\section*{Curie spin relaxation: distance and tumbling time from proton rates}

A paramagnetic ion in a magnetic field carries a thermal mean moment, the Curie spin. If the susceptibility of the ion is isotropic, this moment stays along the field while the molecule tumbles, so its dipolar field at a nearby nucleus fluctuates and relaxes the nuclear spin. On this page we derive the rates, invert three of them for a metal--proton distance and two correlation times, and follow the errors of the data into the results.

We use SI units. The field $B_0$ lies along $z$, and $\omega_I=\gamma B_0=2\pi\nu$ is the magnitude of the proton Larmor frequency. The symbols $R_1=1/T_1$ and $R_2=1/T_2$ denote the paramagnetic contributions to the proton rates.

\subsection*{The model}

We treat a model of an Yb$^{3+}$ $\beta$-diketonate shift reagent with a bound substrate. It is defined by five premises, and all inferred values belong to this model.

\begin{enumerate}
\item The ion is one hole in the $4f$ shell, with the assumed quantum numbers $L=3$, $S=0.5$, $J=3.5$. With a spin $g$ factor of 2, Land\'e's formula gives $g_J=8/7$. The level has no ligand-field splitting, and no other level is populated. The moment is $\boldsymbol\mu=-g_J\mu_B\mathbf J$, and $\mu_{\rm eff}^2=g_J^2\mu_B^2J(J+1)$.
\item A proton sits at a fixed distance $r$ from the ion and couples to it as to a point dipole. There is no contact coupling, no chemical exchange and no cross-correlation with other relaxation mechanisms.
\item The complex is rigid and undergoes isotropic rotational diffusion with coefficient $D_{\rm rot}$.
\item The fluctuations of $\boldsymbol\mu$ about its mean decay with a single, field-independent time $\tau_e$ and are statistically independent of the orientation of the complex.
\item The ratio $y=g_J\mu_BB_0/kT$ is small, and each contribution to the rates is kept to leading order in $y$. Each coupling, in angular frequency units, times its correlation time is small, so that Redfield theory applies.
\end{enumerate}

\subsection*{The forward problem}

The Boltzmann average over the Zeeman sublevels gives the mean moment along the field,
\begin{equation}
m=g_J\mu_B\,\frac{\sum_{M=-J}^{J}M e^{My}}{\sum_{M=-J}^{J}e^{My}}
\simeq\frac{g_J^2\mu_B^2J(J+1)B_0}{3kT}.
\label{eq:moment}
\end{equation}
The second form follows by expanding to first order in $y$, since the unweighted mean of $M^2$ is $J(J+1)/3$. Write $\boldsymbol\mu=m\hat{\mathbf z}+\delta\boldsymbol\mu$. By premise 4 the dipolar fields of the two parts are uncorrelated, so their rates add:
\begin{equation}
R_1=C_1+F_1,\qquad R_2=C_2+F_2 .
\label{eq:sum}
\end{equation}
Here $C_1$ and $C_2$ are the Curie rates, due to $m$, and $F_1$ and $F_2$ are due to $\delta\boldsymbol\mu$.

Let $\theta$ and $\phi$ be the polar angles of the ion--proton vector in the laboratory frame. The mean moment produces at the proton the field
\begin{equation}
\mathbf b=b_0\left(3\sin\theta\cos\theta\cos\phi,\;3\sin\theta\cos\theta\sin\phi,\;3\cos^2\theta-1\right),
\qquad b_0=\frac{\mu_0}{4\pi}\frac{m}{r^3}.
\end{equation}
Each component averages to zero over the sphere, so the model has no pseudocontact shift. The mean squares are
\begin{equation}
\langle b_x^2\rangle=\langle b_y^2\rangle=\tfrac35\,b_0^2,\qquad
\langle b_z^2\rangle=\tfrac45\,b_0^2 .
\label{eq:squares}
\end{equation}
The components are mutually orthogonal spherical harmonics of rank 2, and hence eigenfunctions of the rotational diffusion operator with eigenvalue $-6D_{\rm rot}$. They are therefore uncorrelated, and each autocorrelation function decays as $e^{-t/\tau_r}$ with $\tau_r=1/(6D_{\rm rot})$. We define the spectral density as
\begin{equation}
j(\omega)=\int_0^\infty e^{-t/\tau_r}\cos\omega t\,dt=\frac{\tau_r}{1+\omega^2\tau_r^2}.
\end{equation}
For a spin in a weak random field with uncorrelated components, Redfield theory gives
\begin{equation}
C_1=\gamma^2\left(\langle b_x^2\rangle+\langle b_y^2\rangle\right)j(\omega_I),\qquad
C_2=\tfrac12C_1+\gamma^2\langle b_z^2\rangle\,j(0).
\end{equation}
Inserting Eq.~\eqref{eq:squares} and writing $x=\omega_I\tau_r$, we obtain
\begin{equation}
C_1=\frac65\,\frac{K\tau_r}{1+x^2},\qquad
C_2=\frac{K}{5}\left(4\tau_r+\frac{3\tau_r}{1+x^2}\right),
\label{eq:curie}
\end{equation}
where
\begin{equation}
K=\gamma^2b_0^2=\left(\frac{\mu_0}{4\pi}\right)^2
\frac{\omega_I^2\,g_J^4\mu_B^4J^2(J+1)^2}{(3kT)^2\,r^6}.
\label{eq:K}
\end{equation}
The electron relaxation time does not appear in these rates, because the mean moment does not decay. The strength $K$ grows as $B_0^2/T^2$. At fixed $\tau_r$ both Curie rates follow this law while $x\ll1$. For $x\gg1$ the rate $C_2$ again grows as $B_0^2$, whereas $C_1$ levels off.

The fluctuating part has the correlation time $\tau_c$, with $1/\tau_c=1/\tau_e+1/\tau_r$, and precesses at $\omega_e=g_J\mu_BB_0/\hbar$. For $\omega_I\tau_c\ll1$ and $\omega_I\ll\omega_e$, Solomon's equations for dipolar relaxation read
\begin{equation}
F_1=\frac{2\Lambda\tau_c}{15}\left(3+\frac{7}{1+\omega_e^2\tau_c^2}\right),\qquad
F_2=\frac{\Lambda\tau_c}{15}\left(7+\frac{13}{1+\omega_e^2\tau_c^2}\right),
\label{eq:solomon}
\end{equation}
with
\begin{equation}
\Lambda=\left(\frac{\mu_0}{4\pi}\right)^2\frac{\gamma^2\mu_{\rm eff}^2}{r^6}=K\,\frac{\mu_{\rm eff}^2}{m^2}.
\end{equation}
As $B_0\to0$ the Curie rates vanish, and $F_1$ and $F_2$ both tend to $P=\tfrac43\Lambda\tau_c$.

\subsection*{The data}

The rates below were made for this exercise and rounded as data are. They refer to one proton at $T=300$~K. The quoted uncertainties are treated as independent standard errors. The pair $\nu=600$~MHz and $B_0=14.09$~T fixes $\gamma$, and the other fields follow from their frequencies.

\begin{center}
\begin{tabular}{cccc}
\hline
$\nu$ (MHz) & $B_0$ (T) & $R_1$ (s$^{-1}$) & $R_2$ (s$^{-1}$)\\
\hline
$20$ & $0.47$ & $4.47\pm0.05$ & --\\
$400$ & $9.39$ & $8.4\pm0.1$ & $9.7\pm0.2$\\
$600$ & $14.09$ & $11.8\pm0.1$ & $15.4\pm0.3$\\
$800$ & $18.79$ & $14.9\pm0.2$ & $22.6\pm0.4$\\
\hline
\end{tabular}
\end{center}

The unknowns are $r$, $\tau_r$ and $\tau_c$. We infer them from the low-field rate, called $R_L$, and the two rates at $600$~MHz, called $R_1$ and $R_2$ from here on. The other two rows are held back to test the result. At $600$~MHz we have $y=0.0361$ and $m=0.216\,\mu_B$, and the linear form in Eq.~\eqref{eq:moment} exceeds the full sum by $0.14$\,\%.

\subsection*{Inversion in closed form}

In a first pass we identify $R_L$ with $P$ and set $F_1=F_2=P$ at $600$~MHz. Both simplifications are removed further down. The Curie rates are then
\begin{equation}
C_1=R_1-R_L,\qquad C_2=R_2-R_L .
\label{eq:subtract}
\end{equation}
By Eq.~\eqref{eq:curie} their ratio is free of $K$, and one linear combination is free of $x$:
\begin{equation}
\rho=\frac{C_2}{C_1}=\frac{7+4x^2}{6},\qquad 2C_2-C_1=\frac85K\tau_r .
\label{eq:ratio}
\end{equation}
The ratio rises monotonically with $x$ from $7/6$. For positive $C_1$ a solution with $\tau_r>0$ therefore requires $\rho>7/6$, and it is then unique:
\begin{equation}
\tau_r=\frac{\sqrt{6\rho-7}}{2\omega_I},\qquad
K=\frac{5\,(2C_2-C_1)}{8\tau_r}.
\label{eq:inverse1}
\end{equation}
The definitions of $K$ and $P$ supply the remaining unknowns,
\begin{equation}
r=\left(\frac{\mu_0}{4\pi}\frac{\gamma m}{\sqrt K}\right)^{1/3},\qquad
\tau_c=\frac{3R_L}{4K}\,\frac{m^2}{\mu_{\rm eff}^2}.
\label{eq:inverse2}
\end{equation}
The data give $C_1=7.33$~s$^{-1}$, $C_2=10.93$~s$^{-1}$ and $\rho=1.491$. It follows that $x=0.698$, $\tau_r=185$~ps and $b_0=0.828$~mT. Equation~\eqref{eq:inverse2} then yields $r=0.623$~nm and $\tau_c=0.155$~ps.

\subsection*{How the errors carry through}

We work to first order in the errors. Equation~\eqref{eq:ratio} gives $\delta\rho=\tfrac43x^2\,\delta\ln\tau_r$, and division by $\rho$ leads to
\begin{equation}
\delta\ln\tau_r=s\,(\delta\ln C_2-\delta\ln C_1),\qquad s=\frac{7+4x^2}{8x^2}.
\label{eq:s}
\end{equation}
The logarithmic differential of $C_1$ in Eq.~\eqref{eq:curie} is
\begin{equation}
\delta\ln C_1=\delta\ln K+\frac{1-x^2}{1+x^2}\,\delta\ln\tau_r .
\end{equation}
Eliminating $\delta\ln\tau_r$ with Eq.~\eqref{eq:s}, we find
\begin{equation}
\delta\ln K=p\,\delta\ln C_2+(1-p)\,\delta\ln C_1,\qquad p=s\,\frac{x^2-1}{x^2+1}.
\label{eq:p}
\end{equation}
For our data $s=2.30$ and $p=-0.793$.

The errors of $C_1$ and $C_2$ are correlated, because both contain $R_L$. Before adding variances we therefore return to the independent data through Eq.~\eqref{eq:subtract}. With $r\propto K^{-1/6}$ and $\tau_c\propto R_L/K$, the result is
\begin{align}
\delta\ln\tau_r&=s\left[\frac{\delta R_2}{C_2}-\frac{\delta R_1}{C_1}
+\left(\frac1{C_1}-\frac1{C_2}\right)\delta R_L\right],\\
\delta\ln r&=-\frac16\left[\frac{p\,\delta R_2}{C_2}+\frac{(1-p)\,\delta R_1}{C_1}
-\left(\frac{p}{C_2}+\frac{1-p}{C_1}\right)\delta R_L\right],\\
\delta\ln\tau_c&=\frac{\delta R_L}{R_L}+6\,\delta\ln r .
\end{align}
The next table lists the change of each parameter when one datum is raised by its standard error. The last row adds the contributions in quadrature.

\begin{center}
\begin{tabular}{lccc}
\hline
Datum raised & $\delta r/r$ (\%) & $\delta\tau_r/\tau_r$ (\%) & $\delta\tau_c/\tau_c$ (\%)\\
\hline
$R_L$ & $0.14$ & $0.52$ & $1.98$\\
$R_1$ & $-0.41$ & $-3.13$ & $-2.45$\\
$R_2$ & $0.36$ & $6.31$ & $2.18$\\
\hline
Standard error & $0.56$ & $7.06$ & $3.83$\\
\hline
\end{tabular}
\end{center}

The largest contribution to the error of $\tau_r$ comes from $R_2$. The relative error of $r$ is smaller than that of $\tau_r$ by a factor of $13$, of which a factor of 6 is due to the sixth root. Each datum moves $r$ and $\tau_r$ in the same direction. Summing the products of their two columns over the three data and dividing by the two standard errors gives a correlation coefficient of $0.91$. The ratio $\rho$ has the standard error $0.046$ and lies $7.1$ standard errors above the threshold $7/6$.

The temperature and the assumed moment enter through $m\propto\mu_{\rm eff}^2/T$. They do not occur in Eq.~\eqref{eq:inverse1}, so they leave the first-pass values of $\tau_r$ and $K$ unchanged. Equation~\eqref{eq:inverse2} gives
\begin{equation}
\delta\ln r=\tfrac23\,\delta\ln\mu_{\rm eff}-\tfrac13\,\delta\ln T .
\end{equation}
An error of $0.85$\,\% in $\mu_{\rm eff}$ thus moves $r$ by as much as its standard error from the rates.

\subsection*{Solving the full model}

The first pass left out the Curie rate at the low field and the field dependence of $F_1$ and $F_2$. The omitted terms are
\begin{equation}
\epsilon_L=(C_1+F_1)_{\rm low}-P,\qquad \epsilon_1=F_1-P,\qquad \epsilon_2=F_2-P,
\end{equation}
where the first is taken at $20$~MHz and the other two at $600$~MHz. With the first-pass parameters, Eqs.~\eqref{eq:curie} and \eqref{eq:solomon} give $\epsilon_L=0.012$~s$^{-1}$, $\epsilon_1=-0.145$~s$^{-1}$ and $\epsilon_2=-0.134$~s$^{-1}$. The magnitude of $\epsilon_1$ exceeds the standard error of $R_1$, so we correct for these terms.

Subtract $\epsilon_L$, $\epsilon_1$ and $\epsilon_2$ from the original $R_L$, $R_1$ and $R_2$, apply Eqs.~\eqref{eq:subtract}--\eqref{eq:inverse2} again, and recompute the three terms from the new parameters. After three such rounds the full model, Eq.~\eqref{eq:sum}, reproduces the three data to one part in $10^4$.

For the errors, let $q=(r,\tau_r,\tau_c)$ and form the Jacobian $A_{ik}=\partial R_i/\partial\ln q_k$ of the full model, with $i=L,1,2$. Inverting $\delta R_i=\sum_kA_{ik}\,\delta\ln q_k$ and adding the independent contributions gives
\begin{equation}
\left(\frac{\sigma_{q_k}}{q_k}\right)^2=\sum_i\left[(A^{-1})_{ki}\right]^2\sigma_i^2 ,
\end{equation}
where $\sigma_i$ is the standard error of $R_i$. The inferred parameters are
\begin{equation}
\begin{aligned}
r&=(0.621\pm0.003)\ \text{nm},\\
\tau_r&=(182\pm13)\ \text{ps},\\
\tau_c&=(0.151\pm0.006)\ \text{ps}.
\end{aligned}
\end{equation}
The correction has lowered $r$ by $0.79$ and $\tau_r$ by $0.25$ of a standard error. The electron relaxation time $\tau_e=(1/\tau_c-1/\tau_r)^{-1}$ exceeds $\tau_c$ by $0.083$\,\%.

At $600$~MHz the Curie spin accounts for $63$\,\% of $R_1$ and $72$\,\% of $R_2$. Although $K$ is as small as $0.23$\,\% of $\Lambda$, its correlation time is longer by a factor of $1200$.

The solution satisfies the conditions under which the rates were derived. At $600$~MHz the Redfield parameters are $\sqrt K\,\tau_r=4.1 \times 10^{-5}$ and $\sqrt\Lambda\,\tau_c=7.1 \times 10^{-7}$, while $\omega_I\tau_c=5.7 \times 10^{-4}$ and $\omega_I/\omega_e=0.0027$.

With no further adjustment, the parameters predict the four rates that were held back:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\nu$ (MHz) & $R_1$ predicted & $R_1$ given & $R_2$ predicted & $R_2$ given\\
\hline
$400$ & $8.44$ & $8.4\pm0.1$ & $9.68$ & $9.7\pm0.2$\\
$800$ & $14.87$ & $14.9\pm0.2$ & $22.59$ & $22.6\pm0.4$\\
\hline
\end{tabular}
\end{center}

All rates are in s$^{-1}$, and each prediction lies within one standard error of its datum.

The two rates rise from the common value $P=4.46$~s$^{-1}$ and draw apart as the field grows, as the figure shows for the full model with $r=0.621$~nm, $\tau_r=182$~ps and $\tau_c=0.151$~ps at $T=300$~K. The curves are fixed by three data and also follow the four that were held back. The contributions $F_1$ and $F_2$ nearly coincide and fall only slightly, so the rise is due to the Curie spin.

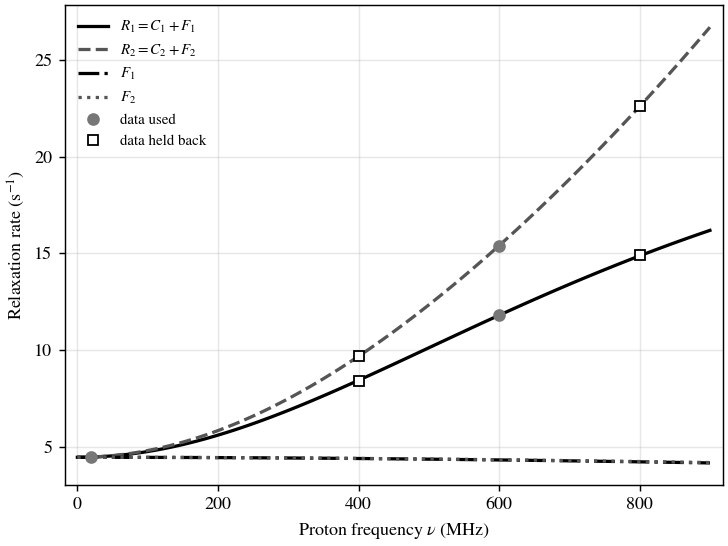

\subsection*{Choosing the field}

Equations~\eqref{eq:s} and \eqref{eq:p} show how the field controls the precision. For $x\ll1$ they give $s\simeq-p\simeq7/(8x^2)$. At fixed relative errors of the Curie rates, the errors of $\tau_r$ and $r$ therefore grow as $B_0^{-2}$ when the field is lowered. The product $K\tau_r$ stays well conditioned, because
\begin{equation}
\delta\ln(K\tau_r)=(s+p)\,\delta\ln C_2+(1-s-p)\,\delta\ln C_1
\end{equation}
and $s+p\to7/4$ as $x\to0$. In this limit the Curie rates determine $\tau_r/r^6$ but do not separate its two factors.

With the inferred $\tau_r$, we find $s=4.69$ and $p=-3.07$ at $400$~MHz, against $s=1.55$ and $p=-0.138$ at $800$~MHz. At $x=1$ the coefficient $p$ vanishes, since $C_1$ is stationary with respect to $\tau_r$ there. An error in $C_2$ then has no first-order effect on the distance, and $\delta\ln r=-\tfrac16\,\delta\ln C_1$. For this model complex the condition is met at $\nu=1/(2\pi\tau_r)=880$~MHz.